# Stabiliser flux to an array of small pads

I consider a square array of flat circular pads, radius $a$ and pitch $p$, flush with an insulating plane $z=0$. The pads cover the fraction $f=\pi a^2/p^2$. A stagnant solution layer of thickness $\delta$ lies on the plane, and at $z=\delta$ the stabiliser concentration is held at $c_b$. Transport is steady diffusion with constant $D$. Each pad takes up every stabiliser molecule that arrives, so $c=0$ on it, and the insulator takes up none.

I write $N$ for the uptake rate of one pad (mol/s) and $J=N/(\pi a^2)$ for the flux averaged over **pad area**. Averaged over the whole plane, the flux is $fJ$. The ordering is $a\ll p\ll\delta$, and the target is

$$J=\frac{D\,c_b}{\pi a/4+f\delta}.$$

## Problem 1: one pad alone

*A single pad sits in the insulating plane under a half-space of solution with concentration $c_\infty$ far away. Find its uptake rate.*

**Solution.** I work with the deficit $u=c_\infty-c$. It must be harmonic for $z>0$, vanish far away, equal $c_\infty$ on the pad, and have $\partial u/\partial z=0$ on the insulator. With $r$ the distance from the pad axis, I try

$$u(r,z)=\frac{c_\infty}{\pi}\int_{-a}^{a}\frac{dt}{\sqrt{r^2+(z+it)^2}},$$

taking the root with positive real part.

- **Harmonic.** Each integrand is the point-source field $1/\sqrt{r^2+z^2}$ with $z$ shifted by a constant. The radicand has imaginary part $2zt$. For $z>0$ this vanishes at $t=0$ alone, where the radicand is positive, so the root never meets its cut.
- **Real.** The contributions of $t$ and $-t$ are complex conjugates.
- **On the pad,** $r<a$ and $z\to0$. The range $|t|<r$ gives $\int_{-r}^{r}dt/\sqrt{r^2-t^2}=\pi$. For $|t|>r$ the integrand is imaginary and odd in $t$, so it cancels. Hence $u=c_\infty$.
- **On the insulator,** $r>a$. At $z=0$ the $z$-derivative of the integrand is $-it\,(r^2-t^2)^{-3/2}$, which is odd in $t$. Hence $\partial u/\partial z=0$.

At the rim the integrand has integrable inverse-square-root singularities, so $u$ stays finite there. The bounded solution of this boundary problem is unique, so this is the deficit.

At a large distance $R$ from the pad, $u\to 2ac_\infty/(\pi R)$. The flow through a large hemisphere is therefore

$$N=D\cdot 2\pi R^2\cdot\frac{2ac_\infty}{\pi R^2}=4Dac_\infty .$$

The axis offers a check. There the integral gives $u=(2c_\infty/\pi)\arctan(a/z)$, which equals $c_\infty$ at the pad and has the same far field.

The pad thus acts as a diffusion resistance $c_\infty/N=1/(4Da)$.

## Problem 2: the mean profile through the layer

*For the array, let $\bar c(z)$ be the concentration averaged over one cell of area $p^2$ at height $z$. Find $\bar c(0)$ in terms of $N$.*

**Solution.** I average Laplace's equation over the cell. The lateral derivatives integrate to zero by periodicity, which leaves $d^2\bar c/dz^2=0$. The slope is fixed by the uptake of one pad per cell:

$$D\,\frac{d\bar c}{dz}=\frac{N}{p^2}.$$

With $\bar c(\delta)=c_b$ this gives

$$\bar c(0)=c_b-\frac{N\delta}{Dp^2}.$$

This step does not use the ordering of lengths. The layer contributes the resistance $\delta/(Dp^2)$ per cell.

## Problem 3: from the mean to the pad

*The plane average $\bar c(0)$ is not the concentration that a pad sees around itself. Find the relation between $\bar c(0)$ and $N$, including the first effect of the neighbours.*

**Solution.** I write $c=\bar c(z)-w$, where $w$ has zero lateral mean. A component of $w$ with lateral wavevector $G$ must vanish at $z=\delta$, which multiplies its surface value by $\tanh(G\delta)$ compared with an infinitely deep layer. The smallest $G$ is $2\pi/p$, and $1-\tanh x<2e^{-2x}$. For $p\ll\delta$ I therefore set the factor to 1.

Then $w$ is the sum of the isolated-pad deficits, each carrying the rate $N$, with the lateral mean removed.

**Own pad.** By Problem 1 its deficit on itself is $N/(4Da)$.

**Neighbours.** Expanding the integral of Problem 1 in $t$, the linear term cancels. A neighbour at distance $R$ therefore acts as a point sink with deficit $N/(2\pi DR)$, up to relative order $a^2/R^2$. The replacement leaves the lateral mean unchanged, because the shift $it$ alters the plane integral of the point field by $-2\pi it$, which is odd in $t$.

I need the field of a lattice of unit points with its mean removed, close to one of them:

$$W(r)=\sum_{\mathbf R}\frac{1}{|\mathbf r-\mathbf R|}-\text{mean}\;\longrightarrow\;\frac1r-\frac{2\pi\gamma}{p}.$$

This defines the pure number $\gamma$. By the inversion symmetry of the lattice the next term is quadratic in $r$. It varies across the pad by order $a^2/p^3$, and I drop it.

To get $\gamma$, I split $1/R=\mathrm{erfc}(\eta R)/R+\mathrm{erf}(\eta R)/R$ and choose $\eta=\sqrt\pi/p$. Let

$$S=\sum_{(m,n)\neq(0,0)}\frac{\mathrm{erfc}(\sqrt\pi\,\nu)}{\nu},\qquad \nu=\sqrt{m^2+n^2}.$$

1. The short-range part of the neighbours gives $S/p$.
2. Its mean, to be subtracted, is
$$\frac{2\pi}{p^2}\int_0^\infty\mathrm{erfc}(\eta R)\,dR=\frac{2\sqrt\pi}{\eta p^2}=\frac2p.$$
3. The long-range part has the plane Fourier transform $(2\pi/G)\,\mathrm{erfc}(G/2\eta)$. This follows from $\mathrm{erf}(\eta R)/R=(2/\sqrt\pi)\int_0^\eta e^{-R^2s^2}ds$ by transforming the Gaussian. Removing the mean deletes $G=0$. With $G=2\pi\nu/p$ the remaining sum at the origin is again $S/p$.
4. At the origin the short-range part of the pad's own point, less $1/r$, is $-\mathrm{erf}(\eta r)/r\to-2\eta/\sqrt\pi=-2/p$.

Adding these, $-2\pi\gamma=2S-4$, so

$$\gamma=\frac{2-S}{\pi},$$

which evaluates to $\gamma=$ 0.6207.

The condition $c=0$ on the pad now reads

$$0=\bar c(0)-\frac{N}{4Da}+\frac{\gamma N}{Dp},\qquad\text{so}\qquad \bar c(0)=N\left(\frac{1}{4Da}-\frac{\gamma}{Dp}\right).$$

The neighbour term is smaller than the pad's own by the factor $4\gamma a/p$. For $a\ll p$ the pad responds to $\bar c(0)$ as an isolated disc responds to its bulk.

## Problem 4: the flux formula and its two limits

*Combine the pieces into $J$. Identify the limits and the pitch at which the two resistances are equal.*

**Solution.** Eliminating $\bar c(0)$ between Problems 2 and 3 gives

$$c_b=N\left(\frac{1}{4Da}+\frac{\delta}{Dp^2}-\frac{\gamma}{Dp}\right).$$

I multiply by $D$ and put $N=\pi a^2J$:

$$J=\frac{Dc_b}{\pi a/4+f(\delta-\gamma p)}.$$

The neighbour correction therefore amounts to thinning the layer by $\gamma p$. For $p\ll\delta$ I drop it and obtain

$$\boxed{J=\frac{Dc_b}{\pi a/4+f\delta}}$$

**Isolated discs.** If $f\delta\ll\pi a/4$, then $J\to4Dc_b/(\pi a)$. This is the rate $4Dac_b$ of Problem 1 divided by the pad area.

**Blanket uptake.** If $f\delta\gg\pi a/4$, then $J\to Dc_b/(f\delta)$. The flux per area of the whole plane is $fJ\to Dc_b/\delta$, the value for a plane that takes up stabiliser everywhere. The pads collect the full blanket supply and concentrate it by $1/f$.

**Crossover.** The two terms are equal when $\pi a/4=\pi a^2\delta/p^2$, that is, at

$$p_\times=2\sqrt{a\delta}.$$

Since $a\ll\delta$, this pitch is itself small compared with $\delta$. Pads can therefore sit many radii apart and still share one supply.

## Problem 5: thiourea-stabilised nickel on sparse contacts

*Nickel is plated on contacts of radius 1 µm at pitch 20 µm from a model bath with 0.01 mol/m³ thiourea. I assume a layer thickness of 200 µm and a thiourea diffusion constant of 10⁻⁹ m²/s. I also assume that nickel growth on a pad stops when its mean thiourea flux reaches $J_s=$ 2 × 10⁻⁶ mol/(m² s), while uptake stays complete. Do the contacts plate? If not, which radius or which pitch restores growth?*

**Solution.** The ratios are $a/p=$ 0.050 and $p/\delta=$ 0.10, and the area fraction is $f=$ 0.785 %. The two lengths in the denominator are

- $\pi a/4=$ 0.785 µm,
- $f\delta=$ 1.57 µm.

The layer term is the larger one, in line with a pitch below $p_\times=$ 28.3 µm. The fluxes per nickel area are:

| Surface | Thiourea flux, mol/(m² s) |
|---|---|
| Blanket nickel, $Dc_b/\delta$ | 5.00 × 10⁻⁸ |
| Contact array, boxed formula | 4.24 × 10⁻⁶ |
| One isolated contact, $4Dc_b/(\pi a)$ | 1.27 × 10⁻⁵ |

The array flux is 84.9 times the blanket flux. Blanket nickel stays below $J_s$ and grows. The contacts lie above $J_s$ and stop, in the same model bath. Keeping the thinning $\gamma p$ raises the array flux by 4.3 %, which leaves the verdict unchanged.

**Restoring growth by radius.** Let $L=Dc_b/J_s$, here 5 µm. Growth needs $J<J_s$, or

$$\frac{\pi a}{4}+\frac{\pi a^2\delta}{p^2}>L.$$

The left side increases with $a$, so at fixed pitch there is one threshold radius. The positive root of the quadratic is

$$a_s=\frac{p^2}{8\delta}\left[\sqrt{1+\frac{64\,\delta L}{\pi p^2}}-1\right].$$

This gives $a_s=$ 1.55 µm. With $\delta$ replaced by $\delta-\gamma p$ it becomes 1.59 µm. Contacts of smaller radius at this pitch stay bare in the model, and larger ones plate.

**Restoring growth by pitch.** I keep the radius and add dummy nickel pads of the same size, so that the whole array has a smaller pitch. Here $L>\pi a/4$, which means that an isolated contact would stop. The condition $f\delta>L-\pi a/4$ then becomes

$$p<p_s=a\sqrt{\frac{\pi\delta}{L-\pi a/4}}.$$

The boxed formula gives $p_s=$ 12.2 µm. The added pads draw on the same supply through the layer, and the share of each contact falls below the stopping flux.

The thiourea flux $J$ per pad area is plotted against the pitch from the boxed formula, with its two limits, for $a=$ 1 µm, $\delta=$ 200 µm, $c_b=$ 0.01 mol/m³ and $D=$ 10⁻⁹ m²/s. It follows the blanket limit at small pitch and levels off towards the isolated-disc value at large pitch, and the two limits cross at $p_\times=$ 28.3 µm. The curve lies below $J_s$ only for pitches under 12.2 µm, where the contacts plate.

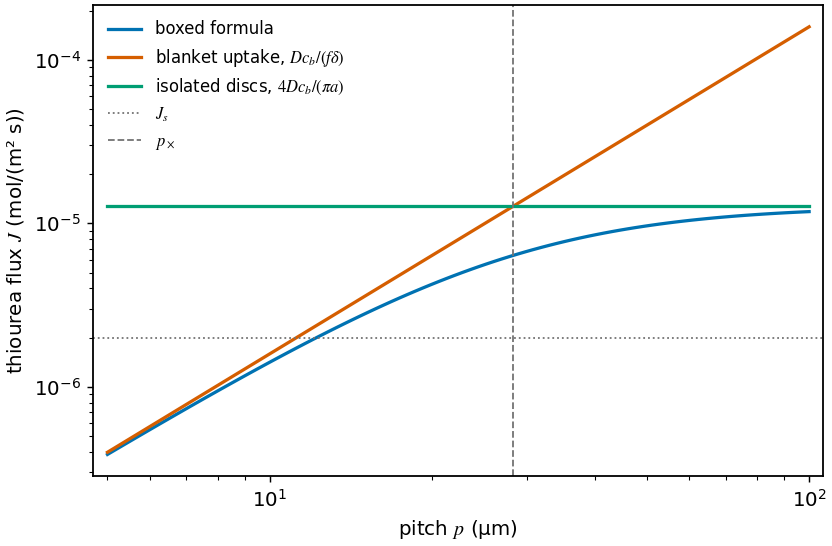

These thresholds belong to the model bath, because they rest on the assumed $D$, $\delta$ and $J_s$. The dependence on $a$, $p$ and $\delta$ follows from complete uptake on the pads and the ordering $a\ll p\ll\delta$.